# Weighted desirability optimum on a linear trade-off

## Result

Let $n\ge 2$ responses have desirabilities $d_1,\dots,d_n$, with $0\le d_i\le 1$, and positive weights $w_1,\dots,w_n$. Write

$$
W=\sum_{j=1}^{n}w_j,\qquad p_i=\frac{w_i}{W},\qquad D=\Bigl(\prod_{i=1}^{n}d_i^{\,w_i}\Bigr)^{1/W}=\prod_{i=1}^{n}d_i^{\,p_i}.
$$

The relative weights $p_i$ are positive and sum to 1. Suppose that the desirabilities are tied together by the linear trade-off

$$
\sum_{i=1}^{n}c_i d_i=1,\qquad c_i>0 .
$$

If $p_i\le c_i$ for every $i$, the overall desirability $D$ has a unique maximum at

$$
\boxed{\,d_i^{*}=\frac{w_i}{c_i\sum_j w_j}=\frac{p_i}{c_i}\,},\qquad D^{*}=\prod_{i=1}^{n}\Bigl(\frac{p_i}{c_i}\Bigr)^{p_i}.
$$

The condition $p_i\le c_i$ says that each $d_i^*$ is at most 1. The product $c_i d_i$ is the share of the unit budget spent on response $i$. At the optimum this share equals $p_i$, so each response receives a budget share equal to its relative weight.

## Premises and conventions

1. A desirability of 0 marks an unacceptable response, and a desirability of 1 marks a response that has reached its target.
2. The weights and the coefficients $c_i$ are fixed, positive and dimensionless.
3. Every point of the trade-off with $0\le d_i\le1$ can be chosen.
4. The symbol $\ln$ denotes the natural logarithm.

Multiplying all weights by one positive factor leaves every $p_i$ unchanged. It therefore changes neither $D$ nor the optimum.

## Derivation

### Step 1: Remove the boundary at zero

If some $d_i=0$, then $D=0$, because $p_i>0$. The point $d^*$ has positive components and satisfies

$$
\sum_i c_i d_i^*=\sum_i p_i=1 .
$$

It lies on the trade-off, and $D^*>0$. A point with a zero component therefore cannot be a maximum when $d^*$ is admissible. The search can be restricted to $d_i>0$, where the logarithm of $D$ exists:

$$
\ln D=\sum_i p_i\ln d_i .
$$

The logarithm is strictly increasing, so $D$ and $\ln D$ have the same maximisers.

### Step 2: Find the stationary point

Leave the upper limits $d_i\le1$ aside for this step and form the Lagrange function

$$
\mathcal L=\sum_i p_i\ln d_i-\mu\Bigl(\sum_i c_i d_i-1\Bigr).
$$

Setting its derivative with respect to $d_i$ to zero gives

$$
\frac{p_i}{d_i}-\mu c_i=0,\qquad\text{hence}\qquad \mu c_i d_i=p_i .
$$

Sum this equation over $i$. The left side becomes $\mu$, because the budget shares sum to 1. The right side is $\sum_i p_i=1$. Thus $\mu=1$, and

$$
c_i d_i=p_i,\qquad d_i=\frac{p_i}{c_i}.
$$

This is the stationary point. The next step proves that it is the global maximum.

### Step 3: Prove that the point is the global maximum

For $t>0$, define $g(t)=t-1-\ln t$. Its derivative is $g'(t)=1-1/t$, which is negative for $t<1$ and positive for $t>1$. Since $g(1)=0$,

$$
\ln t\le t-1,
$$

with equality if and only if $t=1$.

Take any point $d$ on the trade-off with positive components, and set $t_i=d_i/d_i^*=c_i d_i/p_i$. Then

$$
\begin{aligned}
\ln\frac{D}{D^*}
&=\sum_i p_i\ln t_i\\
&\le\sum_i p_i(t_i-1)\\
&=\sum_i c_i d_i-\sum_i p_i\\
&=1-1=0 .
\end{aligned}
$$

Hence $D\le D^*$. Equality requires $t_i=1$ for every $i$, because all $p_i$ are positive. This means $d=d^*$, so the maximiser is unique.

The inequality covers all positive points of the trade-off, including those with components above 1. If $p_i\le c_i$ for every $i$, the point $d^*$ also obeys the upper limits. It is then the unique maximum of the original problem. $\square$

## Consequences

### An unused part of the budget

Replace the trade-off by the weaker requirement $\sum_i c_i d_i\le1$. The proof in Step 3 then gives

$$
\ln\frac{D}{D^*}\le\sum_i c_i d_i-1\le0 .
$$

The maximum is still $d^*$, and it uses the whole budget. Allowing points below the trade-off does not alter the result.

### Scores clipped at their targets

Let a raw score $z_i$ be a linear function of a response, and define the desirability by

$$
d_i=\min\{1,\max(0,z_i)\}.
$$

Let the raw scores satisfy $\sum_i c_i z_i=1$. If one score is zero or negative, $D=0$. If all scores are positive, then $d_i\le z_i$, and Step 3 applied to the scores gives

$$
\prod_i d_i^{p_i}\le\prod_i z_i^{p_i}\le D^* .
$$

When $p_i\le c_i$ for every $i$, the choice $z_i=p_i/c_i$ is unaffected by clipping and attains the bound. Equality in the second inequality requires this choice, so the optimum remains unique. A response that overshoots its target cannot improve on it.

### Curved desirability functions

Suppose instead that $d_i=z_i^{r_i}$ with $r_i>0$ and $0\le z_i\le1$, while the scores $z_i$ obey $\sum_i c_i z_i=1$. Then

$$
D=\Bigl(\prod_i z_i^{\,w_i r_i}\Bigr)^{1/W}.
$$

Raising $D$ to the positive power $W/\sum_j w_jr_j$ preserves its maximisers and turns it into a weighted geometric mean of the scores with weights $w_ir_i$. The result therefore gives

$$
z_i^*=\frac{w_i r_i}{c_i\sum_j w_j r_j},
$$

provided each $z_i^*$ is at most 1. The budget shares $c_i z_i$ now follow the products $w_i r_i$. For $r_i=1$ the original formula returns.

### Loss away from the optimum

Let $s_i=c_i d_i$ be the budget shares of any positive point on the trade-off. Since $d_i/d_i^*=s_i/p_i$,

$$
\ln\frac{D}{D^*}=\sum_i p_i\ln\frac{s_i}{p_i}.
$$

The relative loss depends on the shares and the relative weights, while the coefficients $c_i$ have cancelled. For a small displacement $s_i=p_i+\varepsilon_i$, the fixed budget requires $\sum_i\varepsilon_i=0$. Expanding the logarithm removes the linear term and leaves

$$
\ln\frac{D}{D^*}=-\frac12\sum_i\frac{\varepsilon_i^2}{p_i}+O(\varepsilon^3).
$$

For two responses, $\varepsilon_1=-\varepsilon_2=\varepsilon$. Because $1/p_1+1/p_2=1/(p_1p_2)$, the leading term is $-\varepsilon^2/(2p_1p_2)$.

### Two responses when the proviso fails

For two responses, write $s=c_1d_1$, so that $c_2d_2=1-s$. On $0<s<1$,

$$
\ln D=p_1\ln\frac{s}{c_1}+p_2\ln\frac{1-s}{c_2},
$$

and, using $p_2=1-p_1$,

$$
\frac{\mathrm d\ln D}{\mathrm ds}=\frac{p_1}{s}-\frac{p_2}{1-s}=\frac{p_1-s}{s(1-s)} .
$$

The limits $d_1\le1$ and $d_2\le1$ require $s\le c_1$ and $1-s\le c_2$. Adding these inequalities shows that an admissible point needs $c_1+c_2\ge1$. Assume this holds.

Suppose that $p_1>c_1$. Every admissible share then obeys $s\le c_1<p_1$, and the derivative is positive for $s>0$. The best share is the largest admissible one, $s=c_1$, so

$$
d_1=1,\qquad d_2=\frac{1-c_1}{c_2}.
$$

Here $d_2>0$ because $c_1<p_1<1$, and $d_2\le1$ because $c_1+c_2\ge1$. Exchanging the indices gives the case $p_2>c_2$. The two cases cannot occur together, since adding $p_1>c_1$ and $p_2>c_2$ would give $c_1+c_2<1$.

## From a process line to the budget form

Consider a model plasma-enhanced chemical vapour deposition (PECVD) process for silicon oxide. Let $R$ be the deposition rate and $\rho$ the film density. Larger values of both are desired. The subscript L marks the lower acceptance limit, and T marks the target. Between these values the desirabilities are linear:

$$
d_1=\frac{R-R_{\rm L}}{R_{\rm T}-R_{\rm L}},\qquad
d_2=\frac{\rho-\rho_{\rm L}}{\rho_{\rm T}-\rho_{\rm L}} .
$$

Let the attainable operating points lie on the descending line

$$
\rho=\rho_{\rm A}-k(R-R_{\rm L}),\qquad k>0,
$$

where $\rho_{\rm A}$ is the density at the lowest accepted rate. Define the density margin $M=\rho_{\rm A}-\rho_{\rm L}$ and require $M>0$. Subtract $\rho_{\rm L}$ from both sides of the line and insert the desirabilities:

$$
(\rho_{\rm T}-\rho_{\rm L})d_2=M-k(R_{\rm T}-R_{\rm L})d_1 .
$$

Move the last term to the left and divide by $M$. This gives $c_1d_1+c_2d_2=1$ with

$$
c_1=\frac{k(R_{\rm T}-R_{\rm L})}{M},\qquad
c_2=\frac{\rho_{\rm T}-\rho_{\rm L}}{M}.
$$

Both coefficients are positive. Inserting $d_i^*=p_i/c_i$ into the definitions of the desirabilities yields the operating point

$$
R^*=R_{\rm L}+\frac{p_1M}{k},\qquad
\rho^*=\rho_{\rm L}+p_2M .
$$

The weights thus divide the density margin: a part $p_1M$ is given up for rate, and a part $p_2M$ is kept as density above its limit. For a fixed process line and fixed lower limits, the targets do not enter this operating point as long as $p_1\le c_1$ and $p_2\le c_2$. They do enter $D^*$ through $c_1$ and $c_2$.

## Numerical illustration: deposition rate against film density

The specification of the model process sets the lower limit and target of the rate at 2.0 nm/s and 5.0 nm/s. For the density they are 2.10 g/cm³ and 2.25 g/cm³. The weights are $w_1=$ 1 for rate and $w_2=$ 2 for density.

The process line is fixed by two assumed densities: 2.24 g/cm³ at the lower rate limit and 2.12 g/cm³ at the rate target. With $\rho_{\rm B}$ denoting the second density, $k(R_{\rm T}-R_{\rm L})=\rho_{\rm A}-\rho_{\rm B}$.

**Budget coefficients.** The density margin is $M=$ 0.140 g/cm³. The coefficients follow as

$$
c_1=\frac{\rho_{\rm A}-\rho_{\rm B}}{M}=0.857,\qquad
c_2=\frac{\rho_{\rm T}-\rho_{\rm L}}{M}=1.07.
$$

**Optimum.** The relative weights are $p_1=$ 0.333 and $p_2=$ 0.667. Both are smaller than the corresponding coefficients, so the proviso is met. The desirabilities are

$$
d_1^*=\frac{p_1}{c_1}=0.389,\qquad
d_2^*=\frac{p_2}{c_2}=0.622.
$$

Converting them back to responses gives a rate of 3.17 nm/s and a density of 2.193 g/cm³. The overall desirability is $D^*=$ 0.532.

**Comparison with an equal budget split.** Setting $c_1d_1=c_2d_2=1/2$ gives another admissible point on the same line:

| Budget split | Rate (nm/s) | Density (g/cm³) | $d_1$ | $d_2$ | $D$ |
|---|---:|---:|---:|---:|---:|
| By relative weight | 3.17 | 2.193 | 0.389 | 0.622 | 0.532 |
| Equal | 3.75 | 2.170 | 0.583 | 0.467 | 0.503 |

The equal split has the higher rate, but its overall desirability is lower by 5.51 % of $D^*$. For this model process and these weights, the optimal operating point is therefore a rate of 3.17 nm/s with a film density of 2.193 g/cm³.

Step 3, the proof that the stationary point is the global maximum, is illustrated here by $D$, $d_1$ and $d_2$ along the model process line, with the limits, targets and weights $w_1=$ 1 and $w_2=$ 2 held fixed. As the rate increases, $d_1$ rises and $d_2$ falls, while $D$ climbs from zero to a single maximum at 3.17 nm/s and then decreases. The equal split at 3.75 nm/s lies on the descending side of this maximum.

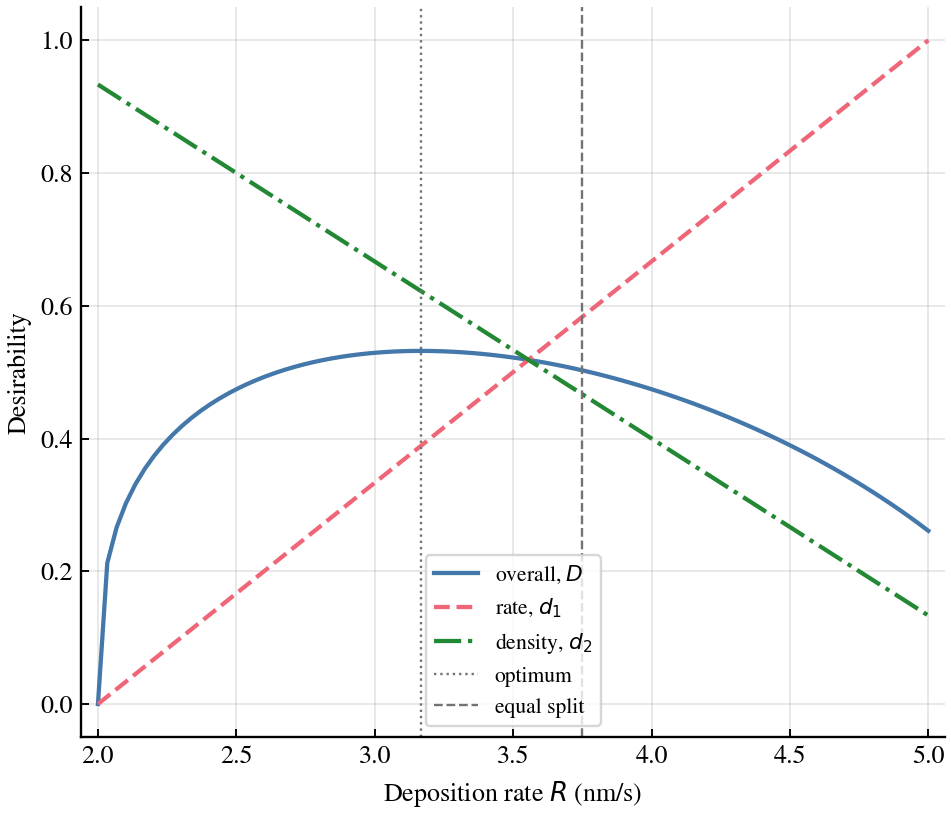

